# Current transients of a monolayer growing from discs (Bewick–Fleischmann–Thirsk)

## The model

A contact metal is plated onto its own (100) terrace. The model terrace has no steps and no emerging screw dislocations, so the new layer grows from nuclei. At $t=0$ the potential is stepped to a value at which metal deposits, and is then held. The premises are:

- Each nucleus is a disc one atom high. It starts with zero radius, and its edge advances at the constant speed $v$.
- Nuclei are placed independently and uniformly on a terrace without boundary.
- Discs that meet do not overlap physically. Each site is filled once, and no second layer forms.
- Filling unit area takes the charge $q$, and no other process carries current.

Convention: $i$ is the magnitude of the cathodic current per unit terrace area, averaged over nucleus placements. The covered fraction is $\theta(t)$, with $\theta(0)=0$. The peak of $i$ is $i_m$, reached at $t_m$.

Two nucleation laws are treated:

- **Instantaneous:** all nuclei, $N_0$ per unit area, are present at $t=0$.
- **Progressive:** nuclei appear on uncovered surface at the constant rate $J$ per unit area and time.

The result to be derived is

$$\text{instantaneous:}\quad \frac{i}{i_m}=\frac{t}{t_m}\exp\!\left[-\frac{t^2-t_m^2}{2t_m^2}\right],\qquad \frac{i_mt_m}{q}=\exp(-1/2),$$

$$\text{progressive:}\quad \frac{i}{i_m}=\left(\frac{t}{t_m}\right)^{2}\exp\!\left[-\frac{2(t^3-t_m^3)}{3t_m^3}\right],\qquad \frac{i_mt_m}{q}=2\exp(-2/3).$$

The two constants are 0.607 and 1.03.

### A preliminary for progressive nucleation

Real nuclei appear on uncovered surface, which shrinks in a way that is not yet known. Suppose we also let fictitious nuclei appear on covered surface, at the same rate $J$.

**Predict:** does this change the covered area?

**Answer:** no. Let a fictitious nucleus appear at time $s$ inside a disc born at $s_0<s$. Its distance $d$ from that disc's centre satisfies $d\le v(s-s_0)$. At a later time $t$, the farthest point of the fictitious disc from the same centre lies at

$$d+v(t-s)\le v(s-s_0)+v(t-s)=v(t-s_0).$$

The right side is the radius of the older disc. The fictitious disc therefore stays inside it and covers nothing new. Births may be counted over the whole terrace at the uniform rate $J$.

## Derivation 1: the chance that a point has been missed

This route follows one fixed point $P$ and asks whether any disc has reached it. The nuclei are taken as a Poisson process: counts in separate regions of space and time are independent, and a small region with mean count $\mu$ is empty with probability $1-\mu$, up to terms that vanish faster than $\mu$.

### Step 1. Which nuclei matter?

**Predict:** where must a nucleus born at time $s$ lie in order to cover $P$ by time $t$?

**Answer:** within the distance $v(t-s)$ of $P$. Let $m(t)$ be the mean number of nuclei that meet this condition. For instantaneous nucleation $s=0$, and

$$m(t)=\pi N_0v^2t^2 .$$

For progressive nucleation the births at all earlier times are added:

$$m(t)=\int_0^t J\,\pi v^2(t-s)^2\,ds=\frac{\pi Jv^2t^3}{3}.$$

### Step 2. From a mean number to a probability

Divide the region of relevant births into $k$ small cells, each with mean count $m/k$. Point $P$ is uncovered if every cell is empty.

**Predict:** what does the product of the $k$ probabilities become as the cells shrink?

**Answer:**

$$1-\theta=\lim_{k\to\infty}\left(1-\frac{m}{k}\right)^k=\exp(-m).$$

Since the placement is uniform, the probability that $P$ is covered equals the mean covered fraction of the terrace.

### Step 3. From coverage to current

Covering the additional fraction $d\theta$ takes the charge $q\,d\theta$ per unit terrace area. Hence $i=q\,d\theta/dt=q\,m'(t)\exp(-m)$, where the prime denotes a time derivative:

$$\text{instantaneous:}\quad i=2\pi N_0v^2q\,t\,\exp(-\pi N_0v^2t^2),$$

$$\text{progressive:}\quad i=\pi Jv^2q\,t^2\exp(-\pi Jv^2t^3/3).$$

### Step 4. Find the peak

**Predict:** which power of $v$ will appear in $t_m$ for each law?

**Answer:** set the derivative of $\ln i$ to zero. For instantaneous nucleation,

$$\frac1{t_m}-2\pi N_0v^2t_m=0\quad\Rightarrow\quad t_m^2=\frac{1}{2\pi N_0v^2}.$$

For progressive nucleation,

$$\frac2{t_m}-\pi Jv^2t_m^2=0\quad\Rightarrow\quad t_m^3=\frac{2}{\pi Jv^2}.$$

Thus $t_m$ varies as $v^{-1}$ and as $v^{-2/3}$. In both cases the derivative of $\ln i$ falls steadily from positive to negative values, so the stationary point is the single maximum.

### Step 5. Remove the unknown rates

Insert $\pi N_0v^2=1/(2t_m^2)$ into the instantaneous current:

$$i=\frac{q\,t}{t_m^2}\exp\!\left(-\frac{t^2}{2t_m^2}\right),\qquad i_m=\frac{q}{t_m}\exp(-1/2).$$

Insert $\pi Jv^2=2/t_m^3$ into the progressive current:

$$i=\frac{2q\,t^2}{t_m^3}\exp\!\left(-\frac{2t^3}{3t_m^3}\right),\qquad i_m=\frac{2q}{t_m}\exp(-2/3).$$

Dividing each $i$ by its $i_m$ gives the two reduced curves, and multiplying each $i_m$ by $t_m/q$ gives the two constants. This completes the first derivation.

## Derivation 2: the balance of moving edges

This route follows the edges where atoms attach. It starts from a finite number of discs, and it finds the reduced curve without first solving for the coverage.

### Step 1. How much of the edge is free?

Take a terrace of area $S$ with periodic boundaries, large enough that no disc meets itself. Place $M$ nuclei on it independently and uniformly. In the progressive case each nucleus also has an independent birth time, uniform between 0 and a time $T\ge t$. Let $p$ be the probability that a given nucleus has covered a given point by time $t$:

$$p=\frac{\pi v^2t^2}{S}\ \text{(instantaneous)},\qquad p=\frac{\pi v^2t^3}{3ST}\ \text{(progressive)}.$$

A fixed point of the terrace is uncovered if all $M$ discs miss it, which has the probability $(1-p)^M$.

**Predict:** what is the probability that a point on the edge of one disc is not covered by another disc?

**Answer:** the other $M-1$ discs must miss it, so the probability is $(1-p)^{M-1}$. The ratio of this to the uncovered fraction is $1/(1-p)$. Now let $S\to\infty$ at fixed $M/S=N_0$, or at fixed $M/(ST)=J$ with $T$ fixed. Then $p\to0$ and the ratio tends to 1. In this limit the free fraction of the edge equals the uncovered fraction of the surface, $1-\theta$.

### Step 2. Write the edge balance

Let $L(t)$ be the total edge length per unit area, with every disc counted as a full circle:

$$\text{instantaneous:}\quad L=2\pi N_0vt,\qquad \text{progressive:}\quad L=\int_0^tJ\,2\pi v(t-s)\,ds=\pi Jvt^2 .$$

In a time $dt$ a free edge element of length $d\ell$ covers the new area $v\,d\ell\,dt$. Overlaps between newly swept strips are of higher order in $dt$. Therefore

$$\frac{d\theta}{dt}=vL(1-\theta),\qquad i=q\,vL(1-\theta).$$

### Step 3. Take the logarithmic slope

**Predict:** can the slope of $\ln i$ be found without knowing $\theta(t)$?

**Answer:** yes. The edge balance gives $d\ln(1-\theta)/dt=-vL$, and so

$$\frac{d\ln i}{dt}=\frac{L'}{L}-vL .$$

The first term is the lengthening of the edges. The second is the loss of free edge by collision. Inserting $L$ gives

$$\text{instantaneous:}\quad\frac{d\ln i}{dt}=\frac1t-2\pi N_0v^2t,$$

$$\text{progressive:}\quad\frac{d\ln i}{dt}=\frac2t-\pi Jv^2t^2 .$$

At the peak the two terms cancel, which requires $2\pi N_0v^2=1/t_m^2$ in the first case and $\pi Jv^2=2/t_m^3$ in the second. With $x=t/t_m$ the slopes become

$$\frac{d\ln i}{dx}=\frac1x-x,\qquad \frac{d\ln i}{dx}=\frac2x-2x^2 .$$

### Step 4. Integrate outward from the peak

**Predict:** what fixes the constant of integration?

**Answer:** the condition $i=i_m$ at $x=1$. Integration from 1 to $x$ gives

$$\ln\frac{i}{i_m}=\ln x-\frac{x^2-1}{2},\qquad \ln\frac{i}{i_m}=2\ln x-\frac{2(x^3-1)}{3}.$$

Exponentiation yields the two reduced curves.

### Step 5. Use the charge of the full layer

The peak height is still missing. Since $\int_0^t vL\,dt'$ grows without bound, the edge balance requires $1-\theta\to0$. The total charge per unit area is then $q$:

$$q=\int_0^\infty i\,dt=i_mt_m\int_0^\infty\frac{i}{i_m}\,dx .$$

For instantaneous nucleation, the substitution $w=x^2/2$ gives

$$\int_0^\infty x\exp\!\left(-\frac{x^2-1}{2}\right)dx=\exp(1/2)\int_0^\infty \exp(-w)\,dw=\exp(1/2).$$

For progressive nucleation, $w=2x^3/3$ and $dw=2x^2dx$ give

$$\int_0^\infty x^2\exp\!\left(-\frac{2(x^3-1)}{3}\right)dx=\frac{\exp(2/3)}{2}.$$

Hence $i_mt_m/q=\exp(-1/2)$ and $2\exp(-2/3)$, respectively. This completes the second derivation.

## Using the result

**Predict:** which reduced curve has the sharper peak?

Differentiate the logarithmic slopes once more at $x=1$. The second derivative of $\ln(i/i_m)$ is $-2$ for instantaneous and $-6$ for progressive nucleation, so the progressive peak is the sharper one. The values of $i/i_m$ show the same order:

| $t/t_m$ | Instantaneous | Progressive |
|---|---|---|
| 1/2 | 0.727 | 0.448 |
| 1 | 1 | 1 |
| 3/2 | 0.803 | 0.462 |
| 2 | 0.446 | 0.0376 |

For a numerical case, let the terrace be a square lattice of sites with an assumed spacing of 0.3 nm, and let each deposited ion take up one electron. Then $q$ is the elementary charge divided by the site area, 1.78 C/m². Assume an edge speed of 1000 nm/s.

- With an assumed $N_0$ of 1 × 10⁸ cm⁻², instantaneous nucleation gives $t_m$ = 0.399 s and $i_m$ = 2.71 A/m².
- With an assumed $J$ of 1 × 10⁸ cm⁻² s⁻¹, progressive nucleation gives $t_m$ = 0.860 s and $i_m$ = 2.12 A/m².

These peak times and currents belong to the model with its assumed parameters. The products $i_mt_m/q$ do not depend on those parameters.

Step 5 of Derivation 1, which removes the unknown rates, leads to the two reduced curves plotted here as $i/i_m$ against $t/t_m$, with no other parameter left to fix. They touch at the common peak, and on both sides of it the progressive curve lies below the instantaneous one.

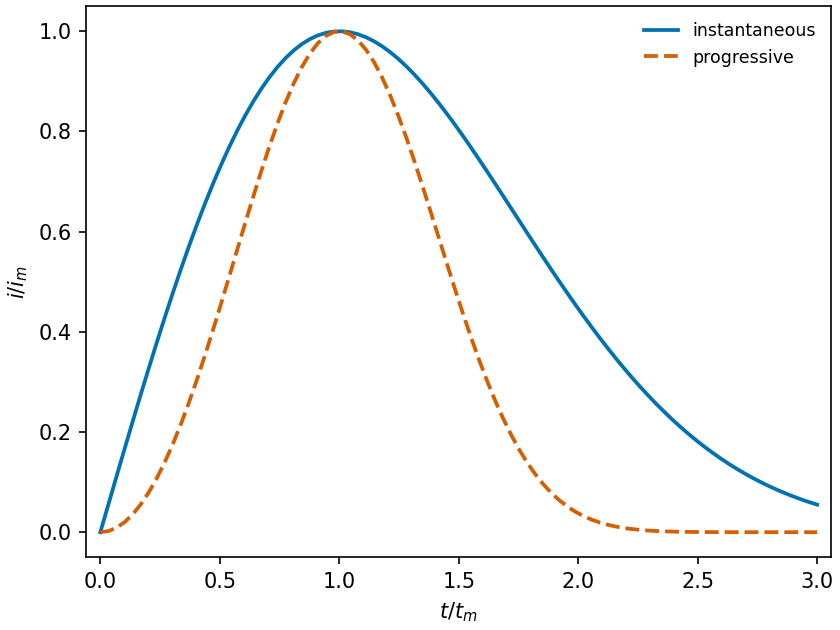

## What each route assumes

Both routes use a constant edge speed common to all discs, independent and uniform placement, a terrace without boundary, a single layer, and current due to layer growth alone. They differ in how these premises enter.

| Question | Derivation 1 | Derivation 2 |
|---|---|---|
| How are nuclei described? | As a Poisson process | As $M$ independent discs, with $M\to\infty$ at fixed density |
| What is followed? | A fixed point, covered or missed | The free edge of the discs |
| How does overlap enter? | Through the probability of no relevant nucleus | Through the free fraction of the edge |
| How is the reduced curve found? | From the explicit coverage | From the logarithmic slope of the current |
| What fixes $i_mt_m/q$? | The current evaluated at $t_m$ | The total charge of the completed layer |

Derivation 1 needs no statement about the free fraction of an edge.  In the progressive case both use the preliminary on fictitious nuclei, which rests on the common, constant edge speed.

## Problems

**1. Identify the law.** A made-up transient has its peak of 3.7 A/m² at 0.5 s, and its total charge is 1.8 C/m². One of the two laws applies. Which one is it, and what is $Jv^2$ or $N_0v^2$?

*Solution.* The product $i_mt_m/q$ is 1.03. It lies nearer to $2\exp(-2/3)$ than to $\exp(-1/2)$, which selects progressive nucleation. The peak condition then gives $Jv^2=2/(\pi t_m^3)$ = 5.09 s⁻³.

**2. Square islands.** Replace the discs by squares with a common orientation, whose sides each move outward at speed $v$. Predict what happens to the reduced curves and to $t_m$.

*Solution.* Measure distance by the larger of the two coordinate differences along the square's axes. This distance obeys the triangle inequality, so the preliminary still holds. A nucleus born at $s$ covers $P$ by time $t$ if it lies in a square of area $4v^2(t-s)^2$ centred on $P$. Every factor $\pi$ in $m(t)$ becomes 4, while the powers of $t$ stay the same. The reduced curves and the constants $i_mt_m/q$ are unchanged. At equal $v$ and equal $N_0$ or $J$, the peak time is multiplied by $(\pi/4)^{1/2}$ = 0.886 for instantaneous and by $(\pi/4)^{1/3}$ = 0.923 for progressive nucleation.

**3. A rising nucleation rate.** Let discs nucleate at the rate $Bt$ per unit area and time, with constant $B$. Find $i_mt_m/q$.

*Solution.* The mean number of relevant nuclei is

$$m=\int_0^tBs\,\pi v^2(t-s)^2\,ds=\frac{\pi Bv^2t^4}{12}.$$

From $i=q\,m'\exp(-m)$, the peak condition is $3/t_m=\pi Bv^2t_m^3/3$, so $m(t_m)=3/4$. Since $t\,m'=4m$,

$$\frac{i_mt_m}{q}=4m(t_m)\exp[-m(t_m)]=3\exp(-3/4),$$

which equals 1.42.